## Thickness window for non-volatile antiferroelectric memory: solution key

### Problem

A model antiferroelectric film, of the kind of Si-doped HfO₂, has thickness $t$ and lies between two metal electrodes whose work functions differ by $\Delta W>0$. Let $e>0$ be the elementary charge and $V_0=\Delta W/e$. The field $E$ in the film is positive when it points from the low- to the high-work-function electrode. An applied voltage $V$ is positive when it adds to this field.

Premises: the film is uniform and free of space charge, the electrodes screen perfectly, and there are no interface dipoles. The switching fields satisfy $0<E_b<E_f$ and do not depend on $t$. The states persist as follows:

- nonpolar: $|E|<E_f$;
- polar, $+P_s$: $E>E_b$;
- polar, $-P_s$: $E<-E_b$.

A nonpolar film becomes polar along the field when $|E|$ reaches $E_f$. A film in the state $+P_s$ becomes nonpolar when $E$ falls to $E_b$.

Find (a) the thickness window for two states at $V=0$, (b) the thickness with equal field margins, (c) the limits in $t$ and $\Delta W$, (d) the limits in $E_b/E_f$, (e) the effect of a thin dielectric layer at one electrode, and (f) numbers for the model.

### (a) Dimensional analysis and window

The quantities $t,V_0,E_f,E_b$ contain two independent dimensions, length and voltage. Two dimensionless groups remain:

$$\tau=\frac{t}{\ell},\qquad r=\frac{E_b}{E_f},\qquad \ell=\frac{V_0}{E_f}=\frac{\Delta W}{eE_f}.$$

At $V=0$ the Fermi levels of the electrodes are equal, so the electrostatic potential drops by $V_0$ across the film. Hence $E=V_0/t$, or $E/E_f=1/\tau$. This field is positive, which excludes the state $-P_s$. The other two states both persist when $E_b<V_0/t<E_f$, which gives

$$\boxed{\frac{\Delta W}{eE_f}<t<\frac{\Delta W}{eE_b}},\qquad 1<\tau<\frac1r .$$

For $\tau\le1$ the film is polar, and for $\tau\ge1/r$ it is nonpolar. Both edges scale as $\Delta W$, and their ratio $1/r$ does not depend on $\Delta W$.

### (b) Equal field margins

The nonpolar state has the margin $E_f-V_0/t$, which rises with $t$. The polar state has the margin $V_0/t-E_b$, which falls with $t$. The smaller of the two is therefore greatest where they are equal:

$$\boxed{t_*=\frac{2\Delta W}{e(E_f+E_b)}},\qquad M=\frac{E_f-E_b}{2}.$$

The distances to the window edges are

$$t_*-t_{\min}=\ell\,\frac{1-r}{1+r},\qquad t_{\max}-t_*=\frac{\ell}{r}\,\frac{1-r}{1+r}.$$

Equal field margins thus leave a thickness tolerance that is larger by the factor $1/r$ on the thick side.

### (c) Limits in thickness and work-function difference

With an applied voltage, $E=(V_0+V)/t$. The thresholds for writing the polar state and for returning to the nonpolar state are

$$V_{\rm set}=E_ft-V_0=V_0(\tau-1),\qquad V_{\rm reset}=E_bt-V_0=V_0(r\tau-1).$$

A reset pulse must also satisfy $V>-E_ft-V_0$, so that it does not write $-P_s$.

- **Thin film or large $\Delta W$ ($\tau\to0$).** Both thresholds tend to $-V_0$, with leading corrections $+V_0\tau$ and $+V_0r\tau$.
- **Thick film or small $\Delta W$ ($\tau\to\infty$).** The thresholds tend to $E_ft$ and $E_bt$, with relative corrections $-1/\tau$ and $-1/(r\tau)$.

The crossovers are the sign changes: $V_{\rm set}=0$ at $\tau=1$ and $V_{\rm reset}=0$ at $\tau=1/r$. Between them $V_{\rm reset}<0<V_{\rm set}$, which is the window of part (a). At $t_*$ the thresholds are $\pm V_0(1-r)/(1+r)$.

### (d) Limits in the field ratio

From $t_*/\ell=2/(1+r)$:

- **$r\to0$.** Here $t_*=2\ell(1-r+r^2-\dots)$, while $t_{\max}=\ell/r$ diverges. The margin is $M=\tfrac12E_f(1-r)$.
- **$r\to1$.** With $\epsilon=1-r$, $t_*=\ell(1+\epsilon/2+\epsilon^2/4+\dots)$. The window width is $\ell(\epsilon+\epsilon^2+\dots)$, and its midpoint lies above $t_*$ by $\ell\epsilon^2/4$ to leading order.

The errors of the two first-order forms, $t_*/\ell$ minus the form, are

$$\frac{2}{1+r}-2(1-r)=\frac{2r^2}{1+r},\qquad \frac{2}{1+r}-\frac{3-r}{2}=\frac{(1-r)^2}{2(1+r)}.$$

They are equal at $r=1/3$, the crossover between the expansions. The window width $\ell(1/r-1)$ equals its lower edge $\ell$ at $r=1/2$.

### (e) Dielectric layer in series

Let the layer have thickness $d$, relative permittivity $\varepsilon_i$ and field $E_i$. The film has background permittivity $\varepsilon_f$ and switched polarisation $P$, equal to $0$ or $P_s$. With no charge at the interface,

$$Et+E_id=V_0,\qquad \varepsilon_0\varepsilon_fE+P=\varepsilon_0\varepsilon_iE_i.$$

Eliminating $E_i$ gives

$$E=\frac{V_0-Pd/(\varepsilon_0\varepsilon_i)}{t+s},\qquad s=\frac{\varepsilon_fd}{\varepsilon_i}.$$

Define $V_d=P_sd/(\varepsilon_0\varepsilon_i)$ and $v=V_d/V_0$. The nonpolar state requires $V_0/(t+s)<E_f$, and the polar state requires $(V_0-V_d)/(t+s)>E_b$. Therefore

$$\frac{V_0}{E_f}-s<t<\frac{V_0-V_d}{E_b}-s,\qquad t>0.$$

Equating the margins again gives

$$t_*^{(d)}=\frac{2V_0-V_d}{E_f+E_b}-s,\qquad M^{(d)}=E_f-\frac{E_f+E_b}{2-v}.$$

For a thin layer, $M^{(d)}=M-(E_f+E_b)v/4+O(v^2)$. The layer enters through $d/\varepsilon_i$, so small $d$ and large $\varepsilon_i$ are the same limit.

**Closure of the window.** There are two cases, separated by $P_\times=\varepsilon_0\varepsilon_f(E_f-E_b)$.

- **$P_s\ge P_\times$.** The two edges meet at $V_d=(1-r)V_0$, so
$$d_c=\frac{\varepsilon_0\varepsilon_iV_0(1-r)}{P_s}.$$
- **$P_s\le P_\times$.** The lower edge reaches $t=0$ first, and the window closes when the upper edge follows:
$$d_c=\frac{\varepsilon_0\varepsilon_iV_0}{P_s+\varepsilon_0\varepsilon_fE_b}=\frac{\varepsilon_iV_0}{\varepsilon_fE_b}\left(1-\frac{P_s}{\varepsilon_0\varepsilon_fE_b}+\dots\right),$$
where the expansion holds for $P_s\ll\varepsilon_0\varepsilon_fE_b$.

The two expressions agree at $P_s=P_\times$. In both cases $d_c$ scales as $\Delta W$, as $t_*$ does.

### (f) Numbers for the model

All parameters are assumed: $\Delta W=$ 1.0 eV, $E_f=$ 0.25 V/nm, $E_b=$ 0.10 V/nm, $P_s=$ 0.20 C/m², $\varepsilon_f=$ 30, $\varepsilon_i=$ 25 and, where the layer is present, $d=$ 0.2 nm. The results belong to this model film.

| Quantity | No layer | With layer |
|---|---|---|
| Lower edge (nm) | 4 | 3.76 |
| Equal-margin thickness (nm) | 5.71 | 4.96 |
| Upper edge (nm) | 10 | 7.95 |
| Field margin (V/nm) | 0.0750 | 0.0576 |

Without the layer, the thresholds at $t_*$ are $V_{\rm set}=$ 0.429 V and $V_{\rm reset}=$ −0.429 V.

The ratio $r=$ 0.400 lies between the crossovers $1/3$ and $1/2$. The window is therefore wider than its lower edge, and the first-order form about $r=1$ is the closer one. It gives $t_*\approx$ 5.20 nm, against 4.80 nm from the form about $r=0$.

For the layer, $P_\times=$ 0.0398 C/m² is smaller than $P_s$, so the first closure formula applies. It gives $d_c=$ 0.664 nm. The assumed layer is thinner than this, and the window stays open.

Both window edges fall as the layer thickens, but the upper edge falls faster, so the window narrows and closes where the edges meet, at $d_c$. The edges and the equal-margin thickness are plotted against $d$, with $\Delta W=$ 1.0 eV, $E_f=$ 0.25 V/nm, $E_b=$ 0.10 V/nm, $P_s=$ 0.20 C/m², $\varepsilon_f=$ 30 and $\varepsilon_i=$ 25 held fixed. The vertical line marks the assumed layer, $d=$ 0.2 nm.

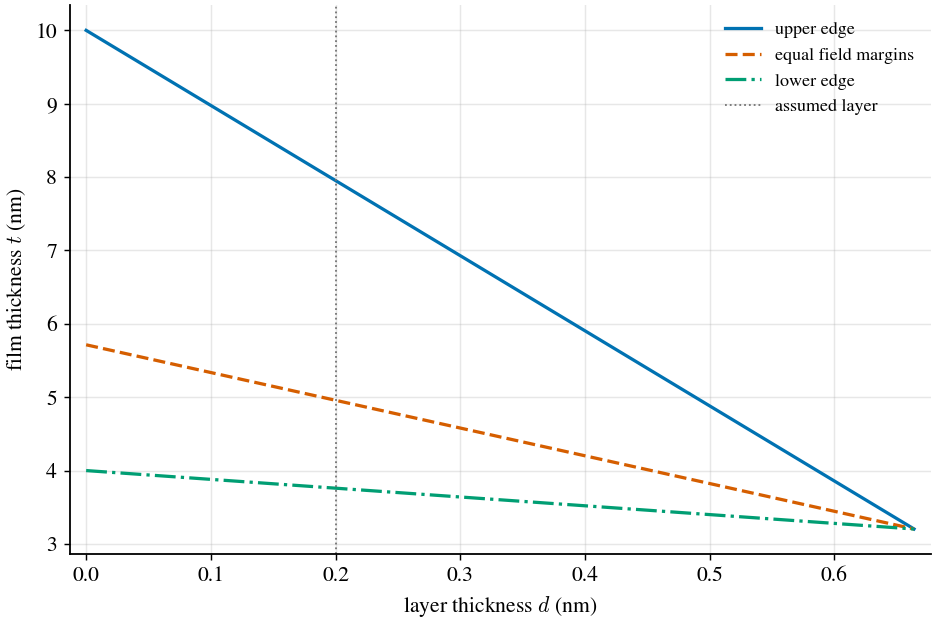

